\section*{Which diffraction order is the first to resolve the height of my resist lines?}

\textbf{Question.} I have a resist grating with a pitch of 40 nm and lines 20 nm high. I measure small-angle X-ray scattering in transmission and rotate the sample about the line direction from $-45^\circ$ to $+45^\circ$. Each diffraction order then gives me an intensity curve along $q_z$. The height should appear as a fringe of period $2\pi/h$, but the low orders sweep only a short piece of $q_z$. From which order on do I cover one full fringe, and where does the factor of two in the condition come from?

\bigskip
\textbf{Answer.} For pitch $p$, height $h$ and rotation from $-\omega_{\max}$ to $+\omega_{\max}$, the condition on the order $n$ is
\begin{equation}
n\ \ge\ \frac{p}{2h\tan\omega_{\max}} .
\label{eq:result}
\end{equation}
The factor of two comes from the two-sided rotation: order $n$ sweeps $q_z$ from $-q_x\tan\omega_{\max}$ to $+q_x\tan\omega_{\max}$. The derivation finds the fringe, then the path of an order through reciprocal space, and then compares the two lengths.

\section*{Premises and conventions}

\begin{enumerate}
\item The coordinates are fixed to the sample: $x$ runs along the pitch, $y$ along the lines and $z$ along the film normal. At $\omega=0$ the beam travels along $+z$.
\item The lines are identical, uniform along $y$, and rectangular in cross-section, with width $w$, where $0<w<p$, and height $h$. Their scattering contrast is constant. The substrate is laterally uniform.
\item Scattering is elastic and weak, so the Born approximation is used: each volume element scatters the undisturbed incident wave once.
\item The wave-vector transfer is $\mathbf q=\mathbf k_{\rm out}-\mathbf k_{\rm in}$, with $|\mathbf k_{\rm out}|=|\mathbf k_{\rm in}|=k=2\pi/\lambda$. The amplitude carries the phase factor $e^{-i\mathbf q\cdot\mathbf r}$.
\item The rotation axis is $y$, and $0<\omega_{\max}<\pi/2$. The sense of $\omega$ is chosen so that, in sample coordinates,
\begin{equation}
\mathbf k_{\rm in}=k\,(-\sin\omega,\;0,\;\cos\omega).
\label{eq:kin}
\end{equation}
\item The intensities have been corrected for the changes of illuminated area and absorption with $\omega$. What remains is proportional to the squared amplitude.
\item The flat-Ewald limit means $k\to\infty$ at fixed $q_x$ and $\omega$.
\end{enumerate}

I take $n>0$. For $-n$ the sign of $q_x$ changes and the same interval of $q_z$ is swept in the opposite direction.

``Resolves the height'' needs a definition. Here it means that the $q_z$ interval swept by the order is at least one full period of the height fringe, so that every phase of the fringe is recorded.

\section*{Step 1: the pitch fixes $q_x$}

Uniformity along $y$ gives $q_y=0$. The amplitudes of $N$ identical lines at $x=jp$ differ by phase factors, and the geometric sum gives
\begin{equation}
\left|\sum_{j=0}^{N-1}e^{-iq_xpj}\right|^2
=\frac{\sin^2(Nq_xp/2)}{\sin^2(q_xp/2)} .
\end{equation}
When $q_xp$ is a multiple of $2\pi$, all terms equal 1 and the sum has the squared modulus $N^2$. At any other fixed $q_x$ the denominator is nonzero, so the expression divided by $N^2$ tends to zero as $N\to\infty$. The orders of a long grating therefore lie at
\begin{equation}
q_x=q_n=\frac{2\pi n}{p}.
\label{eq:qn}
\end{equation}
This condition does not contain $q_z$. Each order is a rod parallel to the $q_z$ axis, and the height is encoded in the intensity along that rod.

\section*{Step 2: the height sets the fringe period}

The amplitude of one line, per unit length along $y$ and per unit contrast, factorises:
\begin{equation}
F=\int_{-w/2}^{w/2}e^{-iq_xx}\,dx\int_0^h e^{-iq_zz}\,dz
=\frac{2\sin(q_xw/2)}{q_x}\;\frac{1-e^{-iq_zh}}{iq_z}.
\end{equation}
The two terms in $1-e^{-iq_zh}$ come from the bottom and the top of the line. Their interference follows from
\begin{equation}
\left|1-e^{-iq_zh}\right|^2=2-2\cos(q_zh)=4\sin^2\!\left(\frac{q_zh}{2}\right).
\end{equation}
Along order $n$ the corrected intensity is thus
\begin{equation}
I_n(q_z)=C_n\,\frac{1-\cos(q_zh)}{q_z^2},
\qquad C_n\propto\frac{\sin^2(\pi nw/p)}{q_n^2}.
\label{eq:In}
\end{equation}
The value at $q_z=0$ is the limit $C_nh^2/2$. The width $w$ enters $C_n$ alone, which is constant along the rod. An order can be used if $C_n\neq0$, that is, if $nw/p$ is not an integer.

Multiplying by $q_z^2$ removes the smooth envelope and leaves the bare fringe:
\begin{equation}
q_z^2I_n(q_z)=C_n\left[1-\cos(q_zh)\right],
\qquad
\text{period}=\frac{2\pi}{h}.
\label{eq:fringe}
\end{equation}

\section*{Step 3: rotation moves the measured point along the rod}

Elastic scattering requires $|\mathbf k_{\rm in}+\mathbf q|^2=k^2$, hence $2\mathbf k_{\rm in}\cdot\mathbf q+|\mathbf q|^2=0$. With \eqref{eq:kin} and $q_y=0$ this becomes
\begin{equation}
q_z\cos\omega-q_x\sin\omega=-\frac{q_x^2+q_z^2}{2k}.
\label{eq:ewald}
\end{equation}
This is a quadratic equation for $q_z$. The root that belongs to forward scattering is
\begin{equation}
q_z=-k\cos\omega+\sqrt{k^2\cos^2\omega+2kq_x\sin\omega-q_x^2}.
\label{eq:exact}
\end{equation}
It stays finite as $k\to\infty$. The right-hand side of \eqref{eq:ewald} then vanishes, and
\begin{equation}
q_z=q_x\tan\omega .
\label{eq:flat}
\end{equation}
Geometrically, the Ewald sphere has been replaced by its tangent plane through the origin, which is perpendicular to the beam. Rotating the sample tilts this plane relative to the rods, and the measured point is where plane and rod meet.

\section*{Step 4: compare the swept interval with the fringe}

The tangent increases continuously between $-\omega_{\max}$ and $+\omega_{\max}$. Order $n$ therefore sweeps every $q_z$ between $-q_n\tan\omega_{\max}$ and $+q_n\tan\omega_{\max}$. The length of this interval is
\begin{equation}
\Delta q_z=2q_n\tan\omega_{\max}=\frac{4\pi n}{p}\tan\omega_{\max}.
\label{eq:length}
\end{equation}
Full coverage requires $\Delta q_z\ge2\pi/h$:
\begin{equation}
\frac{4\pi n}{p}\tan\omega_{\max}\ \ge\ \frac{2\pi}{h}
\quad\Longleftrightarrow\quad
n\ \ge\ \frac{p}{2h\tan\omega_{\max}} .
\end{equation}
All quantities by which the inequality was multiplied or divided are positive, so the equivalence holds in both directions. This proves \eqref{eq:result}. Since $n$ is an integer, the lowest order is
\begin{equation}
n_{\min}=\left\lceil\frac{p}{2h\tan\omega_{\max}}\right\rceil ,
\label{eq:nmin}
\end{equation}
where the brackets denote rounding up to the next integer, with an integer left unchanged. If $C_n$ vanishes for this order, the next higher order with $C_n\ne0$ takes its place.

\section*{What the threshold means on the measured curve}

The interval is centred on $q_z=0$, and the fringe is even in $q_z$. One might therefore worry that half of the interval is wasted. At the threshold the ends lie at $q_z=\pm\pi/h$, where $\cos(q_zh)=-1$. On each side, the fringe \eqref{eq:fringe} has gone from its minimum, zero, at the centre to its maximum, $2C_n$, at the end. Each half thus contains the full swing, and the two halves together make one period.

This gives a direct reading of the height. If the first maximum of $q_z^2I_n$ on the positive side lies at $q_z^*$, then
\begin{equation}
h=\frac{\pi}{q_z^*},
\end{equation}
and $C_n$ need not be known. Below the threshold the maximum lies outside the scan. At equality it sits at the end point, and a scan that must also show the fall beyond it needs the strict inequality.

A minimum of the intensity itself is a stronger demand. With $u=q_zh/2$, equation \eqref{eq:In} gives
\begin{equation}
\frac{I_n(q_z)}{I_n(0)}=\left(\frac{\sin u}{u}\right)^2 .
\label{eq:sinc}
\end{equation}
The first zero is at $u=\pi$, or $q_z=2\pi/h$. Reaching it requires $q_n\tan\omega_{\max}\ge2\pi/h$, and therefore
\begin{equation}
n\ \ge\ \frac{p}{h\tan\omega_{\max}},
\label{eq:zero}
\end{equation}
which is twice the threshold in \eqref{eq:result}. The central peak of \eqref{eq:sinc} is two fringe periods wide from zero to zero, whereas the other peaks are one period wide.

The criterion concerns fringe coverage. It does not say that a shorter scan contains no information on $h$. For $0<u<\pi$ the derivative of $\sin u/u$ is $(u\cos u-\sin u)/u^2$. Its numerator starts at zero and has the derivative $-u\sin u<0$, so the ratio \eqref{eq:sinc} falls steadily with $h$ at fixed $q_z$. Noise-free data from the assumed rectangular profile could thus give $h$ from the initial decay.

\section*{Does the curvature of the Ewald sphere spoil the condition?}

It does not, provided that the order can be reached over the whole rotation. Define
\begin{equation}
A=k^2\cos^2\omega_{\max}-q_n^2,\qquad
B=2kq_n\sin\omega_{\max},
\end{equation}
and let $A\ge B$. The square root in \eqref{eq:exact} is then real for all $|\omega|\le\omega_{\max}$, because its argument is smallest at $\omega=-\omega_{\max}$. On subtracting the two end values, the terms $-k\cos\omega_{\max}$ cancel:
\begin{equation}
\Delta q_z^{\rm sphere}=\sqrt{A+B}-\sqrt{A-B}
=\frac{2B}{\sqrt{A+B}+\sqrt{A-B}} .
\label{eq:sphere}
\end{equation}
The square of the denominator is $2\,(A+\sqrt{A^2-B^2})\le(2\sqrt A)^2$. Also, $\sqrt A<k\cos\omega_{\max}$. Hence
\begin{equation}
\Delta q_z^{\rm sphere}\ \ge\ \frac{B}{\sqrt A}\ >\ \frac{B}{k\cos\omega_{\max}}=2q_n\tan\omega_{\max}.
\end{equation}
The path is continuous, so every $q_z$ between its end values is swept. An order that meets the flat-Ewald condition therefore also covers a full period on the curved sphere.

\section*{Your grating in numbers}

Take $p=40$ nm, $h=20$ nm and $\omega_{\max}=45^\circ$, with the rectangular lines of the premises as a model of the resist. The fringe period is $2\pi/h=0.314$ nm$^{-1}$. The first order lies at $q_1=2\pi/p=0.157$ nm$^{-1}$ and sweeps $\Delta q_z=0.314$ nm$^{-1}$. The threshold is
\begin{equation}
\frac{p}{2h\tan\omega_{\max}}=1,
\qquad n_{\min}=1.
\end{equation}
The first order is sufficient, and it meets the condition with equality because $p/h=2$ and $\tan\omega_{\max}=1$, so that $p/h$ is twice the tangent. It can be used for any width $0<w<p$, since $\sin(\pi w/p)$ is then nonzero.

The table lists the swept length, the number of fringe periods it contains, and the angle $\omega^*=\arctan[\pi/(q_nh)]$ at which the first maximum of $q_z^2I_n$ is reached.

\begin{center}
\begin{tabular}{cccc}
$n$ & $\Delta q_z$ (nm$^{-1}$) & periods & $\omega^*$ (degrees)\\
\hline
1 & 0.314 & 1 & 45\\
2 & 0.628 & 2 & 26.6\\
3 & 0.942 & 3 & 18.4
\end{tabular}
\end{center}

At the ends of the first-order scan the intensity is still 0.405 of its value at $q_z=0$, so the curve shows no minimum. By \eqref{eq:zero}, the second order reaches the first zero at the ends of its scan. It is absent if $w=p/2$, and the third order then shows the zero inside the scan.

The plot below shows the ratio \eqref{eq:sinc} in the flat-Ewald limit against the rotation angle for $p=40$ nm and $h=20$ nm, assuming $C_n\ne0$ for each order; negative angles give the mirror image. The horizontal line at $4/\pi^2=0.405$ is the level at which every order reaches the first maximum of $q_z^2I_n$, so an order covers a full fringe if its curve comes down to this line within the scan. The first order does so only at the end, $45^\circ$, whereas the second and third orders cross the line earlier and go on to the first zero.

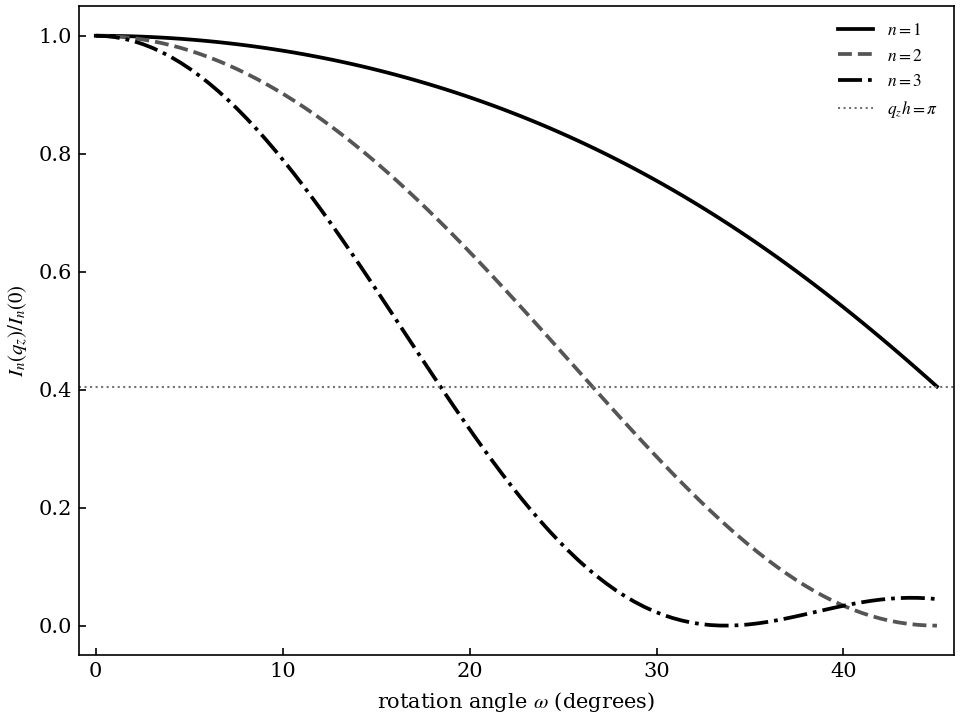

For an assumed wavelength of 0.1 nm, \eqref{eq:sphere} makes the first-order interval longer than the flat value by 12.5 parts per million. The curved sphere thus leaves the answer at $n_{\min}=1$.